\section{Premises and notation}

\begin{itemize}
\item There are $n$ real orthonormal spatial orbitals $p,q,r,s,\dots$, each with an $\alpha$ and a $\beta$ spin orbital.
\item There are $N_\alpha$ electrons of spin $\alpha$ and $N_\beta$ of spin $\beta$; $N=N_\alpha+N_\beta\ge 1$. The unoccupied orbitals number $v_\alpha=n-N_\alpha$ and $v_\beta=n-N_\beta$.
\item The Hamiltonian is spin-free. Its integrals are $h_{pq}$ and, in charge-density order,
\begin{equation}
(pq|rs)=\iint \phi_p(1)\phi_q(1)\,\frac{1}{r_{12}}\,\phi_r(2)\phi_s(2)\,d1\,d2 .
\end{equation}
Atomic units are used. Real orbitals give $(pq|rs)=(qp|rs)=(pq|sr)=(rs|pq)$.
\item The CI space holds all determinants with the given $N_\alpha$ and $N_\beta$. No spatial symmetry is used.
\end{itemize}

A string $I_\alpha$ is an ordered set of $N_\alpha$ occupied orbitals, and $A^\dagger(I_\alpha)$ is the product of the matching $\alpha$ creation operators. $B^\dagger(I_\beta)$ is defined likewise for $\beta$. Determinants are written with all $\alpha$ operators on the left:
\begin{equation}
|I_\alpha I_\beta\rangle=A^\dagger(I_\alpha)B^\dagger(I_\beta)|\mathrm{vac}\rangle ,\qquad
N_{\rm det}=\binom{n}{N_\alpha}\binom{n}{N_\beta}. \label{det}
\end{equation}
The wavefunction is $\sum C(J_\alpha,J_\beta)|J_\alpha J_\beta\rangle$. Direct CI needs the vector
\begin{equation}
\sigma(I_\alpha,I_\beta)=\sum_{J_\alpha J_\beta}\langle I_\alpha I_\beta|H|J_\alpha J_\beta\rangle\,C(J_\alpha,J_\beta). \label{sig}
\end{equation}

\textbf{Counting convention.} One operation is one multiplication by an integral or by a stored matrix element, together with the addition that follows. Signed additions without such a multiplication are not counted. Quantities independent of $C$ are formed before the iterations and are not counted.

\section{Splitting the Hamiltonian by spin}

In second quantisation
\begin{equation}
H=\sum_{pq}h_{pq}\sum_{\tau}a^\dagger_{p\tau}a_{q\tau}
+\frac12\sum_{pqrs}(pq|rs)\sum_{\tau\tau'}a^\dagger_{p\tau}a^\dagger_{r\tau'}a_{s\tau'}a_{q\tau}. \label{ham}
\end{equation}
Define the excitation operators of one spin,
\begin{equation}
E^\alpha_{pq}=a^\dagger_{p\alpha}a_{q\alpha},\qquad E^\beta_{pq}=a^\dagger_{p\beta}a_{q\beta}.
\end{equation}

\textbf{Equal spins.} The terms $\tau=\tau'=\alpha$ and the $\alpha$ part of $h$ form
\begin{equation}
H_\alpha=\sum_{pq}h_{pq}E^\alpha_{pq}+\frac12\sum_{pqrs}(pq|rs)\,a^\dagger_{p\alpha}a^\dagger_{r\alpha}a_{s\alpha}a_{q\alpha}. \label{ha}
\end{equation}
$H_\beta$ is the same expression with $\beta$ operators.

\textbf{Opposite spins.} Take $\tau=\alpha$, $\tau'=\beta$. Moving $a_{q\alpha}$ to the left past $a_{s\beta}$ and $a^\dagger_{r\beta}$ takes two anticommutations, with total sign $+$:
\begin{equation}
a^\dagger_{p\alpha}a^\dagger_{r\beta}a_{s\beta}a_{q\alpha}=E^\alpha_{pq}E^\beta_{rs}.
\end{equation}
The terms $\tau=\beta$, $\tau'=\alpha$ give $E^\beta_{pq}E^\alpha_{rs}=E^\alpha_{rs}E^\beta_{pq}$. Renaming $pq\leftrightarrow rs$ and using $(pq|rs)=(rs|pq)$ turns them into the first set. The two equal sets cancel the factor $\frac12$:
\begin{equation}
H=H_\alpha+H_\beta+\sum_{pqrs}(pq|rs)\,E^\alpha_{pq}E^\beta_{rs}. \label{split}
\end{equation}

\section{Splitting $\sigma$}

$E^\beta_{rs}$ contains two $\beta$ operators, so it commutes with every $\alpha$ operator and passes through $A^\dagger(J_\alpha)$ without a sign. With the order in \eqref{det}, $E^\alpha_{pq}$ already stands next to $A^\dagger(J_\alpha)$. Hence
\begin{equation}
\langle I_\alpha I_\beta|E^\alpha_{pq}E^\beta_{rs}|J_\alpha J_\beta\rangle
=\langle I_\alpha|E^\alpha_{pq}|J_\alpha\rangle\langle I_\beta|E^\beta_{rs}|J_\beta\rangle . \label{fac}
\end{equation}
By the same argument
\begin{equation}
\langle I_\alpha I_\beta|H_\alpha|J_\alpha J_\beta\rangle=\langle I_\alpha|H_\alpha|J_\alpha\rangle\,\delta_{I_\beta J_\beta},
\end{equation}
because $H_\alpha$ leaves the $\beta$ string untouched. The statement for $H_\beta$ has the spins exchanged. Inserting \eqref{split} into \eqref{sig} gives $\sigma=\sigma_{\alpha\alpha}+\sigma_{\beta\beta}+\sigma_{\alpha\beta}$ with
\begin{align}
\sigma_{\alpha\alpha}(I_\alpha,I_\beta)&=\sum_{J_\alpha}\langle I_\alpha|H_\alpha|J_\alpha\rangle\,C(J_\alpha,I_\beta),\label{saa}\\
\sigma_{\beta\beta}(I_\alpha,I_\beta)&=\sum_{J_\beta}\langle I_\beta|H_\beta|J_\beta\rangle\,C(I_\alpha,J_\beta),\label{sbb}\\
\sigma_{\alpha\beta}(I_\alpha,I_\beta)&=\sum_{pqrs}(pq|rs)\sum_{J_\alpha J_\beta}\langle I_\alpha|E^\alpha_{pq}|J_\alpha\rangle\langle I_\beta|E^\beta_{rs}|J_\beta\rangle C(J_\alpha,J_\beta).\label{sab}
\end{align}
This is the Olsen spin decomposition. In matrix language \eqref{saa} multiplies $C$ from the left by a matrix over $\alpha$ strings, and \eqref{sbb} multiplies it from the right by the transpose of a matrix over $\beta$ strings.

\section{Matrix elements between equal-spin strings}

Each term of $H_\alpha$ replaces at most two orbitals, which leaves three cases. The spin label is dropped.

\textbf{No replacement.} In the two-electron sum the creators must restore the annihilated pair $k,l$. The direct assignment has sign $+$, the crossed one sign $-$:
\begin{equation}
\langle I|H_\alpha|I\rangle=\sum_{k\in I}h_{kk}+\frac12\sum_{k,l\in I}\bigl[(kk|ll)-(kl|lk)\bigr].
\end{equation}

\textbf{One replacement} $q\to p$. The second electron stays in an orbital $k$ common to both strings. The two ways of naming the electrons cancel the $\frac12$:
\begin{equation}
\langle I|H_\alpha|J\rangle=\langle I|a^\dagger_pa_q|J\rangle\Bigl\{h_{pq}+\sum_{k\in I\cap J}\bigl[(pq|kk)-(pk|kq)\bigr]\Bigr\}.
\end{equation}

\textbf{Two replacements} $q,s\to p,r$. Again two namings cancel the $\frac12$, and exchanging the annihilators changes the sign:
\begin{equation}
\langle I|H_\alpha|J\rangle=\langle I|a^\dagger_pa^\dagger_ra_sa_q|J\rangle\bigl[(pq|rs)-(ps|rq)\bigr].
\end{equation}

These elements depend on the strings of one spin and not on $C$. They are formed once and then serve all strings of the other spin.

\section{Operation count of the decomposition}

\subsection{Same-spin parts}

Fix $I_\alpha$. The strings $J_\alpha$ that $H_\alpha$ can reach are:
\begin{itemize}
\item $I_\alpha$ itself: 1;
\item one orbital replaced: $N_\alpha v_\alpha$;
\item two orbitals replaced: $\binom{N_\alpha}{2}\binom{v_\alpha}{2}$.
\end{itemize}
Their number is
\begin{equation}
S_\alpha=1+N_\alpha v_\alpha+\tfrac14N_\alpha(N_\alpha-1)\,v_\alpha(v_\alpha-1). \label{sa}
\end{equation}
Check: for $N_\alpha=2$ every string can be reached from every other, and \eqref{sa} gives $1+2v_\alpha+\frac12v_\alpha(v_\alpha-1)=\binom{v_\alpha+2}{2}$, the total number of strings.

Equation \eqref{saa} needs $S_\alpha$ operations for each pair $(I_\alpha,I_\beta)$, so $\sigma_{\alpha\alpha}$ costs $N_{\rm det}S_\alpha$ and $\sigma_{\beta\beta}$ costs $N_{\rm det}S_\beta$. Dividing \eqref{sa} by $N_\alpha^2v_\alpha^2/4$ gives
\begin{equation}
\frac{4S_\alpha}{N_\alpha^2v_\alpha^2}=\Bigl(1-\frac1{N_\alpha}\Bigr)\Bigl(1-\frac1{v_\alpha}\Bigr)+\frac{4}{N_\alpha v_\alpha}+\frac{4}{N_\alpha^2v_\alpha^2}.
\end{equation}
This tends to 1 when both $N_\alpha$ and $v_\alpha$ grow, and then the cost approaches $N_{\rm det}N_\alpha^2v_\alpha^2/4$. For $N_\alpha=1$ the double replacements are absent and $S_\alpha=1+v_\alpha=n$.

\subsection{Opposite-spin part}

Fix $I_\alpha$ and ask which triples $(p,q,J_\alpha)$ have $\langle I_\alpha|E^\alpha_{pq}|J_\alpha\rangle\ne0$. The created orbital $p$ must be occupied in $I_\alpha$: $N_\alpha$ choices. The annihilated orbital $q$ either equals $p$ or is empty in $I_\alpha$: $v_\alpha+1$ choices. $J_\alpha$ is then fixed, and the element is $\pm1$. So there are $N_\alpha(v_\alpha+1)$ triples.

The same number follows from algebra. Since the elements are $0$ or $\pm1$, the number of triples is the sum of their squares:
\begin{equation}
\sum_{pq}\langle I_\alpha|E^\alpha_{pq}E^\alpha_{qp}|I_\alpha\rangle
=\sum_p\langle I_\alpha|a^\dagger_{p\alpha}\Bigl(\sum_qa_{q\alpha}a^\dagger_{q\alpha}\Bigr)a_{p\alpha}|I_\alpha\rangle=N_\alpha(n-N_\alpha+1).
\end{equation}
The inner sum counts empty orbitals in a string of $N_\alpha-1$ electrons, the outer one counts electrons.

In \eqref{sab} each $\alpha$ triple combines with each $\beta$ triple and one integral. The cost of $\sigma_{\alpha\beta}$ is $N_{\rm det}N_\alpha N_\beta(v_\alpha+1)(v_\beta+1)$, and the total is
\begin{equation}
W_{\rm O}=N_{\rm det}\bigl[N_\alpha N_\beta(v_\alpha+1)(v_\beta+1)+S_\alpha+S_\beta\bigr]. \label{wo}
\end{equation}

\section{The Knowles--Handy route}

Let $E_{pq}=E^\alpha_{pq}+E^\beta_{pq}$. The anticommutation rules give
\begin{equation}
\sum_{\tau\tau'}a^\dagger_{p\tau}a^\dagger_{r\tau'}a_{s\tau'}a_{q\tau}=E_{pq}E_{rs}-\delta_{qr}E_{ps}.
\end{equation}
Collecting the one-electron terms of \eqref{ham},
\begin{equation}
H=\sum_{pq}k_{pq}E_{pq}+\frac12\sum_{pqrs}(pq|rs)E_{pq}E_{rs},\qquad
k_{pq}=h_{pq}-\frac12\sum_r(pr|rq).
\end{equation}
In the CI space $\sum_rE_{rr}=N$. The one-electron term can therefore be absorbed:
\begin{equation}
H=\sum_{pqrs}w_{pq,rs}\,E_{pq}E_{rs},\qquad w_{pq,rs}=\tfrac12(pq|rs)+\tfrac1N\,k_{pq}\delta_{rs}.
\end{equation}
Each $E_{rs}$ conserves both $N_\alpha$ and $N_\beta$, so the determinants $|K\rangle$ of the CI space form a complete set between $E_{pq}$ and $E_{rs}$. The product $\sigma=HC$ then has three steps:
\begin{align}
D_{rs}(K)&=\sum_J\langle K|E_{rs}|J\rangle\,C(J),\\
G_{pq}(K)&=\sum_{rs}w_{pq,rs}\,D_{rs}(K),\label{g}\\
\sigma(I)&=\sum_K\sum_{pq}\langle I|E_{pq}|K\rangle\,G_{pq}(K).
\end{align}
The first and third steps are signed additions, since each spin part of $E_{pq}$ has elements $0$ or $\pm1$. The counted work lies in \eqref{g}.

Because $w_{pq,rs}=w_{pq,sr}$, the sum over $r,s$ can run over pairs $r\ge s$ with $D_{rs}+D_{sr}$ in place of $D_{rs}$ for $r>s$. Because $w_{pq,rs}=w_{qp,rs}$, $G$ is needed for $p\ge q$. Both pair indices take $n(n+1)/2$ values. If \eqref{g} is carried out as a dense matrix product, with no use of zeros in $D$, the cost is
\begin{equation}
W_{\rm KH}=N_{\rm det}\Bigl[\frac{n(n+1)}2\Bigr]^2. \label{wkh}
\end{equation}

\section{Gain for few electrons in many orbitals}

Take $N_\alpha=N_\beta=m=N/2$ and keep $m$ fixed while $n$ grows. The terms of order $n^2$ in the bracket of \eqref{wo} are $m^2n^2$ from opposite spins and $2\cdot\frac14m(m-1)n^2$ from equal spins. Their sum is
\begin{equation}
n^2\Bigl[m^2+\tfrac12m(m-1)\Bigr]=\tfrac12m(3m-1)\,n^2 .
\end{equation}
The bracket of \eqref{wkh} squared has leading term $n^4/4$. The gain $g=W_{\rm KH}/W_{\rm O}$ therefore satisfies
\begin{equation}
\lim_{n\to\infty}\frac{g}{n^2}=\frac1{2m(3m-1)} ,
\end{equation}
and with $m=N/2$
\begin{equation}
g\;\to\;\frac{2N}{3N-2}\Bigl(\frac nN\Bigr)^2 . \label{gain}
\end{equation}
The prefactor equals $2/(3-2/N)$. It is 1 for $N=2$ and falls towards $2/3$ as $N$ increases. The gain thus grows as $(n/N)^2$ under the stated premises: equal numbers of $\alpha$ and $\beta$ electrons, $n\gg N$, and a dense product in \eqref{g}.

The scaled gain $g\,(N/n)^2$ stays close to 1 for two electrons, whereas for eight it starts well above its limit of 0.727 and falls towards it as $n$ grows. The curves show the full ratio of \eqref{wkh} to \eqref{wo} against $n$, with $N_\alpha=N_\beta=N/2$ and $N$ fixed at 2, 4 and 8; the horizontal line marks the limit \eqref{gain} for $N=8$.

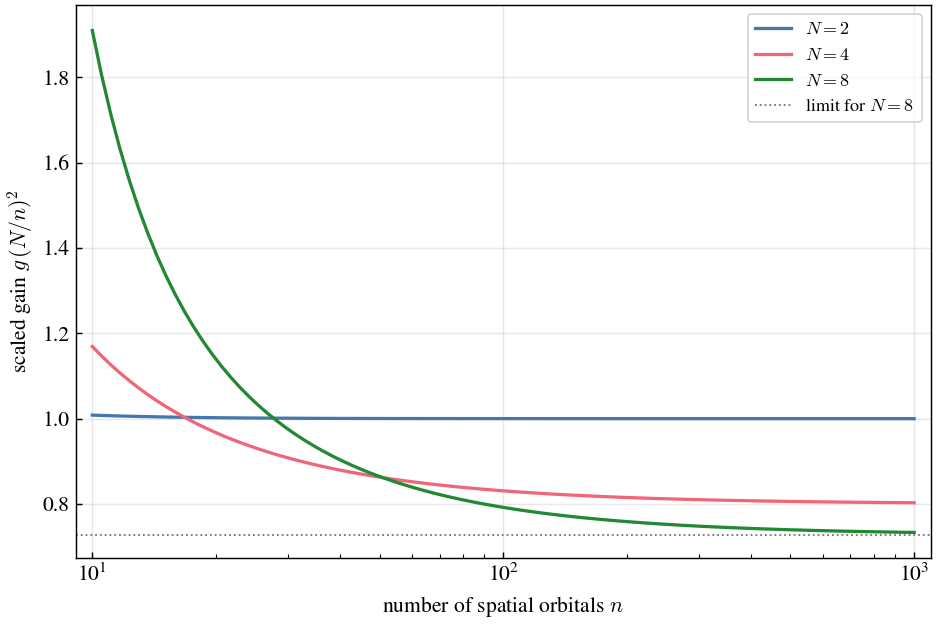

\section{Two electrons of opposite spin}

For $N_\alpha=N_\beta=1$ a string is one orbital label, $N_{\rm det}=n^2$, and $C$ is an $n\times n$ matrix. The two-electron part of \eqref{ha} annihilates two $\alpha$ electrons, so it gives zero. The decomposition becomes
\begin{equation}
\sigma_{pr}=\sum_qh_{pq}C_{qr}+\sum_sh_{rs}C_{ps}+\sum_{qs}(pq|rs)\,C_{qs}. \label{two}
\end{equation}
The three sums have $n$, $n$ and $n^2$ terms, in agreement with \eqref{wo}:
\begin{equation}
W_{\rm O}=n^2(n^2+2n)=n^3(n+2),\qquad W_{\rm KH}=\tfrac14n^4(n+1)^2 .
\end{equation}
Since $(n+1)^2=n(n+2)+1$, the gain at finite $n$ is
\begin{equation}
g=\frac{n(n+1)^2}{4(n+2)}=\Bigl(\frac n2\Bigr)^2\Bigl[1+\frac1{n(n+2)}\Bigr]. \label{g2}
\end{equation}

\textbf{Non-orthogonal functions.} Let $\phi_i=\sum_p\chi_pX_{pi}$ with overlap matrix $S$ of the $\chi_p$ and $X^{T}SX=1$. Put $\bar C=XCX^{T}$. Writing the integrals in \eqref{two} over the $\chi_p$ yields $\sigma=X^{T}\bar\sigma X$, where
\begin{equation}
\bar\sigma_{pr}=\sum_{qs}\bigl[h_{pq}S_{rs}+S_{pq}h_{rs}+(pq|rs)\bigr]\bar C_{qs}.
\end{equation}
Also $C=X^{T}S\bar CSX$. As $X$ is invertible, $\sigma=\mathcal E C$ is equivalent to
\begin{equation}
\bar\sigma_{pr}=\mathcal E\sum_{qs}S_{pq}S_{rs}\bar C_{qs}. \label{gen}
\end{equation}

\section{Numerical illustration: H$^-$ in an even-tempered basis}

\textbf{Model.} The proton is fixed at the origin. The radial exponents are $\zeta_k=\zeta_0b^k$, $k=0,\dots,K-1$, with assumed parameters $K=$ 10, $\zeta_0=$ 0.01 (in $a_0^{-2}$) and $b=$ 3.

\textbf{Integrals for $s$ functions.} Let $\chi_p$ be the normalised Gaussian of exponent $\zeta_p$ and $P=\zeta_p+\zeta_q$. The product $\chi_p\chi_q$ is $S_{pq}$ times the unit charge $(P/\pi)^{3/2}e^{-Pr^2}$, with
\begin{equation}
S_{pq}=\Bigl(\frac{2\sqrt{\zeta_p\zeta_q}}{P}\Bigr)^{3/2}=\Bigl[\cosh\tfrac{(p-q)\ln b}2\Bigr]^{-3/2}.
\end{equation}
Over this charge $\langle r^2\rangle=3/(2P)$ and $\langle1/r\rangle=2\sqrt{P/\pi}$. With $-\frac12\nabla^2e^{-\zeta r^2}=(3\zeta-2\zeta^2r^2)e^{-\zeta r^2}$ this gives
\begin{equation}
h_{pq}=S_{pq}\Bigl[\frac{3\zeta_p\zeta_q}{P}-2\sqrt{\frac P\pi}\Bigr].
\end{equation}
A unit Gaussian charge of exponent $Q=\zeta_r+\zeta_s$ has the potential $\mathrm{erf}(\sqrt Q\,r)/r$. Integration by parts gives $\int_0^\infty re^{-Pr^2}\mathrm{erf}(\sqrt Q\,r)\,dr=\sqrt Q/(2P\sqrt{P+Q})$, hence
\begin{equation}
(pq|rs)=S_{pq}S_{rs}\,2\sqrt{\frac{PQ}{\pi(P+Q)}} .
\end{equation}

\textbf{Energies in the $s$ basis.} The lowest root of $h$ alone is $-0.49997\,E_h$, which agrees with the hydrogen value $-\frac12E_h$ to one part in a thousand. Without $\sigma_{\alpha\beta}$ the two electrons are independent, and the lowest root of \eqref{gen} is twice that value, $-0.99994\,E_h$. With $\sigma_{\alpha\beta}$ it is $-0.51440\,E_h$. This lies below the one-electron root by 0.39 eV, so the second electron is bound in this model.

\textbf{Work per $\sigma$ vector.} Now add functions of angular momentum $l=1,\dots,L$ with the same exponents. Each $l$ brings $(2l+1)K$ functions, so $n=K(L+1)^2$. Counts follow from $W_{\rm O}$, $W_{\rm KH}$ and \eqref{g2}.

\begin{center}
\begin{tabular}{ccccc}
$L$ & $n$ & $W_{\rm O}$ & $W_{\rm KH}$ & $g$\\ \hline
0 & 10 & 1.20 × 10⁴ & 3.02 × 10⁵ & 25.2\\
1 & 40 & 2.69 × 10⁶ & 1.08 × 10⁹ & 400\\
2 & 90 & 6.71 × 10⁷ & 1.36 × 10¹¹ & 2030\\
3 & 160 & 6.64 × 10⁸ & 4.25 × 10¹² & 6400
\end{tabular}
\end{center}

The same-spin parts take the fraction $2n/(n^2+2n)=2/(n+2)$ of $W_{\rm O}$. For $L=3$ this is 1.2 per cent, and the opposite-spin part takes the rest.